Dear colleague,

In the model below, the energy distribution with which sputtered tungsten atoms become ions is set by two factors: the spectrum with which they leave the target, and the time they spend in the ionising plasma. If the neutral flux follows the Thompson form $E/(E+U)^3$ and ionisation is weak, the ions are born with

$$f(E)=\frac{8U^{3/2}}{\pi}\,\frac{E^{1/2}}{(E+U)^3},\qquad E_{\text{peak}}=\frac U5,\qquad \langle E\rangle=3U .$$

Here is the derivation, with an estimate of how weak the ionisation has to be.

## Premises and conventions

$E$ is the kinetic energy of an atom after it has left the surface, $M$ its mass, $v=\sqrt{2E/M}$ its speed, and $U$ the surface binding energy. I assume the following.

1. Atoms leave in a narrow cone about the target normal. Their flux per unit energy, normalised to one emitted atom, is
$$g(E)=\frac{2U\,E}{(E+U)^3},\qquad 0<E<\infty .$$
2. They cross a uniform, steady plasma of thickness $L$ without collisions that change their energy.
3. A neutral atom is ionised at a rate $\nu$ per unit time, the same for all $E$.
4. Ionisation leaves the atom's velocity unchanged. The "initial" ion energy is the energy at that instant, before any electric field has acted on the ion.

The function $f(E)$ counts ion births per unit time and energy, normalised to one ion. It is a distribution of rates, not of the ion density in the plasma.

With $s=E/U$, the normalisation of $g$ follows from

$$\int_0^\infty\frac{s\,ds}{(1+s)^3}=\int_0^\infty\left[\frac1{(1+s)^2}-\frac1{(1+s)^3}\right]ds=1-\frac12=\frac12 .$$

## From residence time to the filter

Let $P(z)$ be the probability that an atom is still neutral at depth $z$ in the plasma. It crosses $dz$ in the time $dz/v$, so

$$\frac{dP}{dz}=-\frac{\nu}{v}P,\qquad P(0)=1,\qquad P(z)=e^{-\nu z/v}.$$

The probability of ionisation within $L$ is therefore

$$p(E)=1-e^{-x},\qquad x=\frac{\nu L}{v}.$$

It is useful to take the speed at $E=U$ as a reference:

$$v_U=\sqrt{\frac{2U}{M}},\qquad \eta=\frac{\nu L}{v_U},\qquad x=\frac{\eta}{\sqrt s}.$$

At fixed $s>0$, letting $\eta\to0$ gives $p\to x=\eta\,s^{-1/2}$ to first order. This is the $1/v$ law: a slow atom stays longer and is ionised more often. Multiplying the neutral flux by this probability gives the ion birth rate per emitted atom,

$$g(E)\,p(E)\,dE\;\to\;\frac{2s}{(1+s)^3}\,\frac{\eta}{\sqrt s}\,ds=2\eta\,\frac{s^{1/2}}{(1+s)^3}\,ds .$$

The exponent of $E$ in the numerator has dropped from 1 to 1/2, while the denominator is untouched.

## Normalisation

Two integrals are needed:

$$I_0=\int_0^\infty\frac{s^{1/2}}{(1+s)^3}\,ds,\qquad I_1=\int_0^\infty\frac{s^{3/2}}{(1+s)^3}\,ds .$$

Put $s=\tan^2\theta$ with $0<\theta<\pi/2$. Then $1+s=1/\cos^2\theta$ and $ds=2\tan\theta\,d\theta/\cos^2\theta$. The first integral up to a finite angle becomes

$$\int_0^\theta 2\sin^2 t\cos^2 t\,dt=\int_0^\theta\frac{1-\cos4t}{4}\,dt=\frac\theta4-\frac{\sin4\theta}{16}.$$

The second becomes

$$\int_0^\theta2\sin^4t\,dt=\int_0^\theta\frac{3-4\cos2t+\cos4t}{4}\,dt=\frac{3\theta}4-\frac{\sin2\theta}2+\frac{\sin4\theta}{16}.$$

At $\theta=\pi/2$ all the sines vanish, which leaves

$$I_0=\frac\pi8,\qquad I_1=\frac{3\pi}8 .$$

The ionised fraction of the emitted atoms is then, to first order in $\eta$,

$$\alpha=2\eta I_0=\frac{\pi\eta}{4}.$$

Dividing the birth rate by $\alpha$ gives $(8/\pi)\,s^{1/2}/(1+s)^3$ per unit $s$. Since $ds=dE/U$, this is the $f(E)$ stated at the start.

## Peak, median and mean

For the peak, differentiate the logarithm of $f$:

$$\frac{d\ln f}{dE}=\frac1{2E}-\frac3{E+U}=\frac{U-5E}{2E(E+U)} .$$

The derivative is positive below $E=U/5$ and negative above it, so $U/5$ is the single maximum. The same step for the neutral flux gives $1/E=3/(E+U)$, hence a peak at $U/2$. The filter moves the peak down.

For the mean, the two integrals give

$$\langle E\rangle=U\,\frac{I_1}{I_0}=3U .$$

This mean is finite because its integrand falls as $s^{-3/2}$ at large $s$. For the neutral flux the corresponding integrand is $2s^2/(1+s)^3$, which is at least $1/(4s)$ for $s\ge1$. Its integral diverges logarithmically, so the untruncated neutral law has no finite mean.

The partial integral also gives the fraction of ions born below energy $E$:

$$C(E)=\frac{4\theta-\sin4\theta}{2\pi},\qquad \theta=\arctan\sqrt{E/U}.$$

At $E=U$ we have $\theta=\pi/4$ and $C=1/2$, so the median is $U$. At the mean, $E=3U$, we have $\theta=\pi/3$ and

$$C(3U)=\frac23+\frac{\sqrt3}{4\pi}=0.804.$$

Peak, median and mean thus lie at $U/5$, $U$ and $3U$. When you compare a measured spectrum with the formula, state which of the three you are comparing.

The probability density per unit $E/U$ is plotted against energy on a logarithmic axis, for the ions at birth in the limit $\eta\to0$ and for the emitted neutrals, both without a cutoff. The ion curve is higher at low energy and peaks below the neutral one. Its median and mean lie well above its peak, on the falling side of the curve.

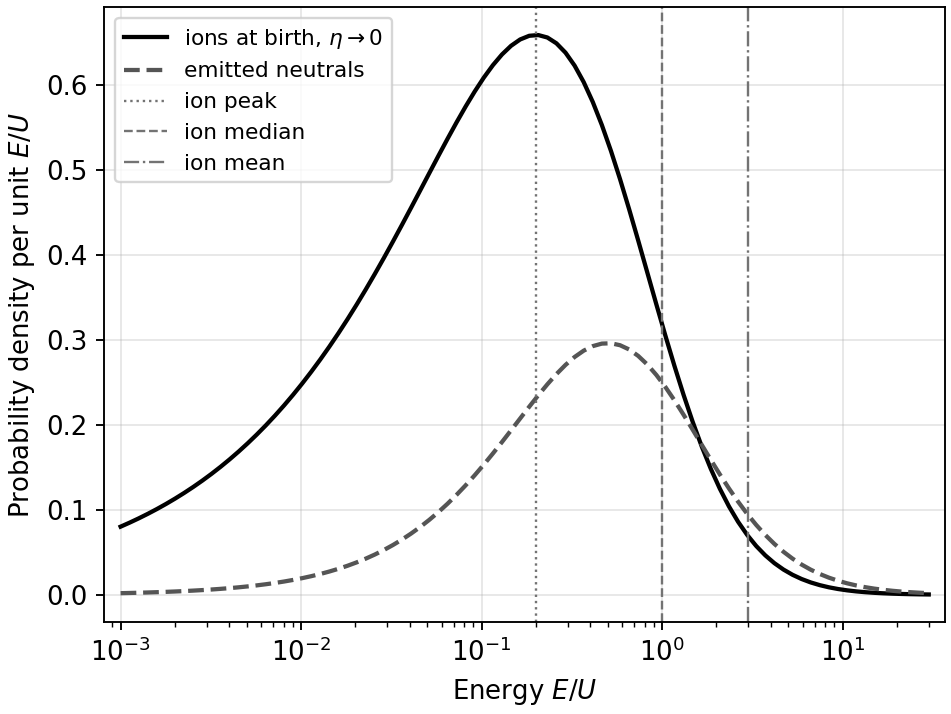

## How weak is weak?

The expansion $p\to x$ cannot hold at every energy, because $x=\eta/\sqrt s$ grows without limit as $s\to0$. Its effect on the integrals can be bounded. For $x\ge0$ we have $0\le1-e^{-t}\le t$ at each $t$ between 0 and $x$, and integration gives

$$0\le x-(1-e^{-x})=\int_0^x(1-e^{-t})\,dt\le\frac{x^2}{2}.$$

The first-order formula therefore overestimates the number of ions per emitted atom by at most

$$\int_0^\infty\frac{2s}{(1+s)^3}\,\frac{\eta^2}{2s}\,ds=\frac{\eta^2}{2}.$$

Relative to $\alpha=\pi\eta/4$, this is at most $2\eta/\pi$. With one more factor $s$ in the integrand, the energy carried by the ions, in units of $U$, is also overestimated by at most $\eta^2/2$. Relative to its first-order value $2\eta I_1=3\pi\eta/4$, that is at most $2\eta/(3\pi)$. For $2\eta/\pi<1$ the mean with the full $p(E)$ therefore obeys

$$3U\left(1-\frac{2\eta}{3\pi}\right)\le\langle E\rangle_{\text{full}}\le\frac{3U}{1-2\eta/\pi}.$$

Both bounds tend to $3U$ as $\eta\to0$.

The peak needs its own condition. Setting the derivative of $\ln[s(1+s)^{-3}(1-e^{-x})]$ to zero, with $dx/ds=-x/(2s)$, and multiplying by $2s$ gives

$$2-\frac{x}{e^x-1}=\frac{6s}{1+s},\qquad x=\frac{\eta}{\sqrt s}.$$

As $s$ rises, $x$ falls and $x/(e^x-1)$ rises, so the left side decreases from 2 to 1. The right side increases from 0 to 6, and there is one root. For $\eta\to0$ the left side tends to 1 at fixed $s$, and the root tends to $s=1/5$.

## If the spectrum is cut off

Suppose the neutral law holds up to $E_{\max}$ and is zero above. The two partial integrals, taken at $\Theta=\arctan\sqrt{E_{\max}/U}$, give the mean in the weak limit:

$$\langle E\rangle_{\text{cut}}=U\,\frac{12\Theta-8\sin2\Theta+\sin4\Theta}{4\Theta-\sin4\Theta}.$$

For $E_{\max}\to\infty$, $\Theta\to\pi/2$ and the mean returns to $3U$. The peak stays at $U/5$ as long as $E_{\max}>U/5$.

## Numerical illustration: tungsten ions

Take W atoms of mass 183.84 amu and an assumed, high surface binding energy $U=9$ eV. For the plasma I assume an ionisation rate $\nu=5000$ s$^{-1}$ and a thickness $L=2$ cm. The results belong to this model.

The reference speed is $v_U=3070$ m/s, and the weakness parameter is $\eta=0.0325$. The first-order ionised fraction is $\alpha=2.56$ %, against 2.50 % from integrating the full $p(E)$ numerically. The energies compare as follows.

| Quantity | Weak-ionisation formula | Value (eV) | With full $p(E)$ (eV) |
|---|---|---:|---:|
| Peak | $U/5$ | 1.80 | 1.88 |
| Mean | $3U$ | 27 | 27.4 |

The bounds derived above place the full mean between 26.8 eV and 27.6 eV, and the integrated value lies between them.

Now impose an assumed cutoff $E_{\max}=300$ eV on the neutral spectrum. The weak-limit mean falls from 27 eV to 19.5 eV, while the peak remains at 1.80 eV. In this model the cutoff lowers the mean by more than the finite ionisation rate changes it. If your tungsten data give the ion birth rate as a function of the energy at birth, before any electric field has acted, you can therefore test the $E^{1/2}/(E+U)^3$ law by comparing the peak with $U/5$, and the mean with the truncated formula at the $E_{\max}$ that applies to your spectrum.